# Hourglass waist of a laser-modified through-glass via

## Model and conventions

A through-glass via is formed here in two steps: a laser modifies a narrow track through the plate, and an etchant then removes that track faster than the glass around it. We derive the shape of the hole from four premises.

1. **Geometry.** The plate is laterally unbounded and initially fills $0\le z\le H$. The depth $z$ is measured from the *initial* position of the top face. A single straight track runs through the whole thickness, normal to the faces, and $r$ is the distance from its axis. The track has zero radius, except where a radius is introduced explicitly.
2. **Exposure.** Both faces are unmasked and meet the etchant at $t=0$.
3. **Rates.** The etch front advances along the track at speed $v_m$. In the bulk glass it advances along its local normal at speed $v_b$, whatever the orientation. Both speeds are constant in space and time, inside the hole as on the faces, and $0<v_b<v_m$.
4. **Propagation.** The front obeys Huygens' principle. A point is removed at the least travel time over all paths that lead to it from an initial face, a path being travelled at $v_m$ in the track and at $v_b$ in the bulk.

We define the selectivity $k$ and an angle $\theta$ between $0$ and $\pi/2$ by

$$k=\frac{v_m}{v_b},\qquad \sin\theta=\frac1k,\qquad \tan\theta=\frac{1}{\sqrt{k^2-1}}. \tag{1}$$

The **mouth diameter** $D$ is measured in the plane of a face as it stands at time $t$. The **waist diameter** $d$ is the smallest diameter of the open via. The symbol $H$ denotes the initial thickness, and $h$ the thickness at time $t$.

## Problem 1. When does the etchant reach a given point?

Consider the top face alone, with glass and track extending to arbitrarily large $z$. Find the time $T_1(r,z)$ at which the point $(r,z)$ is removed.

**Solution.** There are two kinds of path. Among those that avoid the track, the quickest runs straight down from the face and takes $z/v_b$.

A path that uses the track leaves it for the last time at some depth $s\ge0$. No speed exceeds $v_m$, so that depth cannot be reached before $s/v_m$, and running down the track attains this time. The quickest continuation through the bulk is a straight line. The travel time is therefore

$$\tau(s)=\frac{s}{v_m}+\frac{L}{v_b},\qquad L=\sqrt{r^2+(z-s)^2}.$$

For $r>0$ its derivatives are

$$\tau'(s)=\frac1{v_m}-\frac{z-s}{v_bL},\qquad \tau''(s)=\frac{r^2}{v_bL^3}>0,$$

so the stationary point is the minimum. It satisfies $(z-s)/L=v_b/v_m=\sin\theta$, which gives

$$s^*=z-r\tan\theta,\qquad L=\frac{r}{\cos\theta}. \tag{2}$$

When $s^*\ge0$ this path is allowed. Using $v_b=v_m\sin\theta$, we find

$$\tau(s^*)=\frac1{v_m}\left(z-r\tan\theta+\frac{r}{\sin\theta\cos\theta}\right)=\frac{z+r\cot\theta}{v_m}.$$

When $s^*<0$, that is for $r>z\cot\theta$, the best allowed choice is $s=0$. It takes $\sqrt{r^2+z^2}/v_b$, which exceeds $z/v_b$, so the direct path from the face wins. In this region the expression for $\tau(s^*)$ also exceeds $z/v_b$, because

$$\frac{z+r\cot\theta}{v_m}>\frac{z(1+\cot^2\theta)}{v_m}=\frac{kz}{v_b}\ge\frac{z}{v_b}.$$

One formula thus covers both regions:

$$T_1(r,z)=\min\left\{\frac{z}{v_b},\ \frac{z+r\cot\theta}{v_m}\right\}. \tag{3}$$

On the axis it gives $z/v_m$, the arrival time along the track.

## Problem 2. The blind hole and its mouth

Still with one face, find the wall profile, the depth of the hole and the mouth diameter at time $t$.

**Solution.** Glass remains where $T_1>t$, so both entries in Eq. (3) must exceed $t$. The first condition is $z>v_bt$: the face has receded by $v_bt$. The second is $r>(v_mt-z)\tan\theta$. The wall of the hole therefore has the radius

$$R(z,t)=(v_mt-z)\tan\theta,\qquad v_bt\le z\le v_mt. \tag{4}$$

This is a cone with its tip at $z=v_mt$ and with half-angle $\theta$ between wall and axis. The cone moves down the axis at $v_m$ without changing its angle. Its speed along its own normal is $v_m\sin\theta=v_b$, as premise 3 requires.

Measured from the receded face, the hole has depth $(v_m-v_b)t$. The mouth is the circle in which the cone meets that face, so we put $z=v_bt$ in Eq. (4):

$$D=2(v_m-v_b)\,t\tan\theta=2v_bt\sqrt{\frac{k-1}{k+1}}. \tag{5}$$

The second form follows from $v_m-v_b=(k-1)v_b$ and Eq. (1). It shows that the mouth radius is smaller than the distance $v_bt$ by which the face has receded.

## Problem 3. Breakthrough and the waist

Now etch the plate from both faces. Find the time interval in which an open via exists, its profile and its waist diameter. At what speed does the waist widen once the track has been used up?

**Solution.** A path starts on one face or the other. The quickest path of Problem 1 stays between its starting face and the depth of its end point, so it fits inside the finite plate. Hence

$$T(r,z)=\min\{T_1(r,z),\ T_1(r,H-z)\}.$$

Both entries of Eq. (3) increase with $z$, so $T_1$ does too. The top face therefore determines $T$ in the upper half of the plate, the bottom face determines it in the lower half, and the shape is symmetric about the midplane $z=H/2$.

The two cone tips meet at the midplane at the breakthrough time $t_0$. The two faces meet there at the time $t_1$, when no glass is left:

$$t_0=\frac{H}{2v_m},\qquad t_1=\frac{H}{2v_b}=kt_0. \tag{6}$$

In between, the plate has the thickness

$$h=H-2v_bt. \tag{7}$$

For $t_0\le t<t_1$, Eq. (4) and its mirror image combine into

$$R(z,t)=\left(v_mt-\frac H2+\left|z-\frac H2\right|\right)\tan\theta,\qquad v_bt\le z\le H-v_bt.$$

The via is an hourglass made of two truncated cones. Its radius is smallest at the midplane, where

$$d=2\left(v_mt-\frac H2\right)\tan\theta. \tag{8}$$

The slope $\partial R/\partial z$ jumps there from $-\tan\theta$ to $+\tan\theta$, so the glass at the waist forms an edge with interior angle $\pi-2\theta$.

The waist radius grows at the speed $v_m\tan\theta=v_b/\cos\theta$, which exceeds $v_b$. This agrees with premise 3 because the edge is the intersection of two walls, each moving at $v_b$ along a normal that is tilted by $\theta$ from the radial direction.

Equation (8) contains $v_m$ although the track is gone after $t_0$. To see why, apply Eq. (2) to the waist. The path that arrives there at time $t$ left the track at the depth

$$s^*=\frac H2-\frac{v_mt-H/2}{k^2-1}.$$

As $t$ runs from $t_0$ to $t_1$, this depth falls from $H/2$ to $kH/[2(k+1)]$. It stays within the upper half of the track, so the path left the track no later than $t_0$. Equation (8) therefore holds throughout the interval.

## Problem 4. The waist-to-mouth ratio

Find $\rho=d/D$ as a function of time and determine its range. Then find the time, the remaining thickness and the diameters at which a prescribed ratio is reached.

**Solution.** Divide Eq. (8) by Eq. (5). The factor $2\tan\theta$ cancels:

$$\boxed{\ \rho=\frac{d}{D}=\frac{v_mt-H/2}{(v_m-v_b)\,t},\qquad \frac{H}{2v_m}\le t<\frac{H}{2v_b}\ } \tag{9}$$

This result rests on premises 1 to 4. The numerator is the distance from the midplane to the tip of the extended cone, and the denominator is the distance from the receded face to the same tip.

With Eq. (6) the ratio and its derivative become

$$\rho=\frac{k}{k-1}\left(1-\frac{t_0}{t}\right),\qquad \frac{d\rho}{dt}=\frac{k}{k-1}\,\frac{t_0}{t^2}>0.$$

The ratio is zero at breakthrough and rises at a decreasing rate. It tends to 1 as $t\to t_1=kt_0$, which is also the limit in which $h\to0$. Every via in a plate of nonzero thickness thus has $\rho<1$ in this model.

To invert the relation, define

$$q=k-(k-1)\rho,$$

which falls from $k$ to 1 as $\rho$ rises from 0 to 1. Solving for $t$ and inserting the result into Eqs. (7) and (5) gives

$$t=\frac{t_1}{q},\qquad h=H\,\frac{q-1}{q},\qquad D=\frac Hq\sqrt{\frac{k-1}{k+1}},\qquad d=\rho D. \tag{10}$$

The three lengths are fixed by $H$, $k$ and $\rho$. Multiplying both etch rates by a common factor changes the time needed to reach a given ratio and leaves the shape at that ratio unchanged.

## Problem 5. What a wide waist costs

(a) Express $\rho$ through the fraction of thickness lost, $f=1-h/H$, and find the selectivity needed to reach a given $\rho$ at a given $f$.

(b) Relate the aspect ratio $h/D$ to $\rho$, and show how to obtain $k$ from a cross-section of a finished via.

(c) Find the starting thickness that yields a prescribed final thickness $h$ and waist $d$.

**Solution.** (a) Equation (7) gives $f=2v_bt/H=t/t_1$, so Eq. (10) gives $q=1/f$. Solving $k-(k-1)\rho=1/f$ first for $\rho$ and then for $k$ yields

$$\rho=\frac{kf-1}{(k-1)f},\qquad k=\frac{1/f-\rho}{1-\rho}. \tag{11}$$

At breakthrough the plate has already lost the fraction $f=1/k$. Since both $f$ and $\rho$ increase with time, an upper limit on the thickness loss is also an upper limit on the ratio.

(b) Subtract Eq. (8) from Eq. (5):

$$D-d=(H-2v_bt)\tan\theta=h\tan\theta.$$

The wall angle is constant, so the difference between the diameters shrinks in proportion to the thickness. With $d=\rho D$ and Eq. (1) we obtain

$$\frac hD=(1-\rho)\sqrt{k^2-1},\qquad k=\sqrt{1+\left(\frac{h}{D-d}\right)^2}. \tag{12}$$

The aspect ratio of the open via is largest at breakthrough, where it equals $\sqrt{k^2-1}$. The second relation gives the selectivity from three lengths of the finished via, without knowledge of the etch time.

(c) Equation (7) implies $2v_mt=k(H-h)$. Equation (8) then reads $d\cot\theta=(k-1)H-kh$, so

$$H=\frac{kh+d\sqrt{k^2-1}}{k-1}.$$

## Problem 6. A track of finite radius

Replace the line by a cylinder of radius $a$, inside which the front moves at $v_m$ in every direction. Keep the other premises. By how much does the ratio change?

**Solution.** Inside the cylinder, a point at depth $z$ in the upper half is reached at $z/v_m$. The front there is flat, and the breakthrough time is still $t_0$.

For a point with $r>a$, a path that uses the track leaves the cylinder for the last time at some depth $s$ on its surface. The earliest time for this is again $s/v_m$. Of all surface points at that depth, the nearest to the end point lies at the same azimuth, at a radial distance $r-a$. The minimisation of Problem 1 therefore carries over with $r$ replaced by $r-a$.

Every wall radius grows by $a$, and both diameters grow by $2a$. With $d$, $D$ and $\rho$ still denoting the values for the line track, the ratio for $t_0<t<t_1$ is

$$\rho_a=\frac{d+2a}{D+2a},\qquad \rho_a-\rho=\frac{2a\,(1-\rho)}{D+2a}. \tag{13}$$

The change is positive and smaller than $2a/D$. Equation (9) thus describes a cylindrical track to within the ratio of the track diameter to the mouth diameter $D$.

## Problem 7. A 200 µm aluminosilicate plate

An aluminosilicate plate has the initial thickness $H$ = 200 µm and the selectivity $k$ = 10. Describe it by premises 1 to 4 with an assumed bulk rate $v_b$ = 10 nm/s. The results are those of the model, and all times scale inversely with this assumed rate.

(a) Find the wall angle and the interval in which an open via exists.

(b) Tabulate the shape at breakthrough and after 1500, 2000, 4000 and 7500 s.

(c) The finished plate must be at least 150 µm thick. Find the largest attainable ratio, and its change for an assumed track radius $a$ = 1 µm.

(d) Can a ratio of 0.8 be reached with a line track under the same thickness limit? If it cannot, find the selectivity or the starting thickness that would allow it.

**Solution.** (a) The track etches at $v_m=kv_b$ = 100 nm/s. Equation (1) gives $\tan\theta$ = 0.1005, or a half-angle of 5.74°. By Eq. (6), breakthrough occurs at $t_0$ = 1000 s and the plate is consumed at $t_1$ = 10000 s.

(b) Equations (7), (5), (8) and (9) give the following values. The first row is breakthrough.

| $t$ (s) | $h$ (µm) | $D$ (µm) | $d$ (µm) | $\rho$ |
|---|---|---|---|---|
| 1000 | 180 | 18.1 | 0 | 0 |
| 1500 | 170 | 27.1 | 10.1 | 0.370 |
| 2000 | 160 | 36.2 | 20.1 | 0.556 |
| 4000 | 120 | 72.4 | 60.3 | 0.833 |
| 7500 | 50 | 135.7 | 130.7 | 0.963 |

(c) The ratio rises with time, so we etch until the thickness limit is reached. The loss is then $f$ = 0.25, at $t=ft_1$ = 2500 s. The mouth is $D$ = 45.2 µm and the waist is $d$ = 30.2 µm. Equations (9) and (11) both give

**$\rho$ = 0.667.**

The aspect ratio from Eq. (12) is $h/D$ = 3.32. These lengths and ratios follow from $H$, $k$ and the thickness limit, and are independent of the assumed $v_b$. For the assumed track radius, Eq. (13) raises the ratio by 0.014, to $\rho_a$ = 0.681.

(d) The target exceeds the largest ratio found in (c), so it cannot be reached within the limit. For $\rho$ = 0.8 we have $q$ = 2.80, and Eq. (10) gives an etch time of 3571 s, a mouth of 64.6 µm and a waist of 51.7 µm. The plate is then 129 µm thick, below the required 150 µm.

There are two ways to meet both requirements. At the given selectivity, Eq. (10) calls for a starting thickness $H=hq/(q-1)$ = 233 µm. At the given starting thickness of 200 µm, Eq. (11) calls for a selectivity of at least $k$ = 16.

How much thickness must be given up for a given ratio? The figure shows $\rho$ from Eq. (11) against the loss $f$ for a line track with $k$ = 5, 10 and 16: each curve is drawn at zero until breakthrough at $f=1/k$, then rises steeply and approaches 1 only as the plate is consumed. The given plate reaches $\rho$ = 0.8 at $f$ = 0.36, beyond the limit of 0.25, whereas the curve for $k$ = 16 reaches it exactly at that limit.

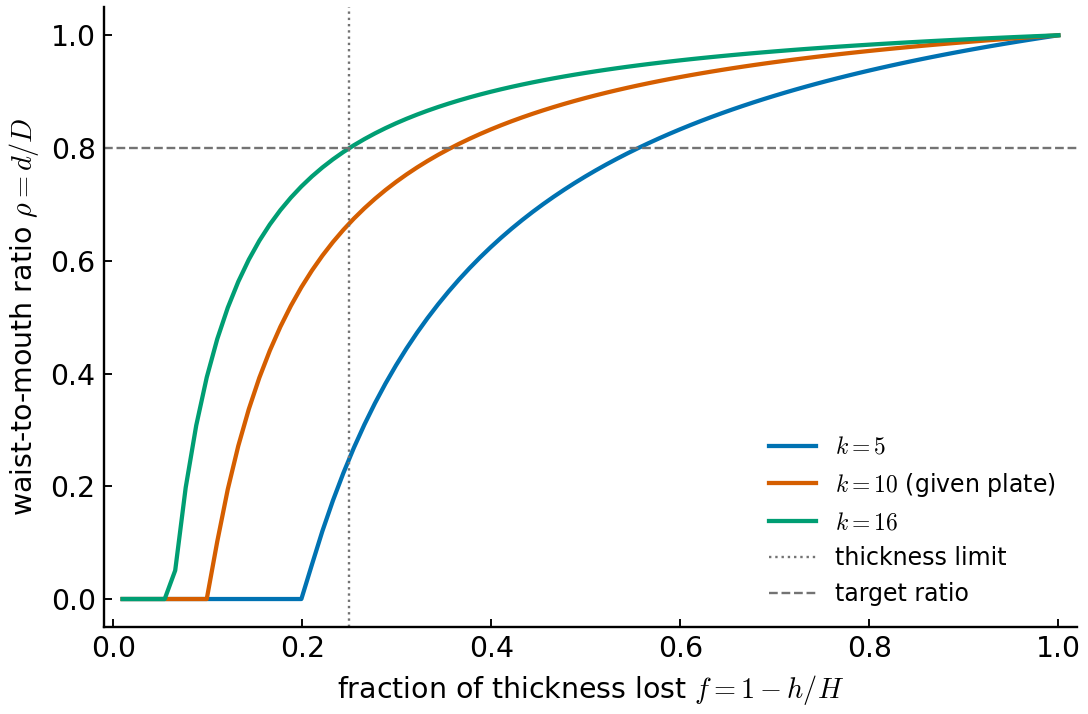

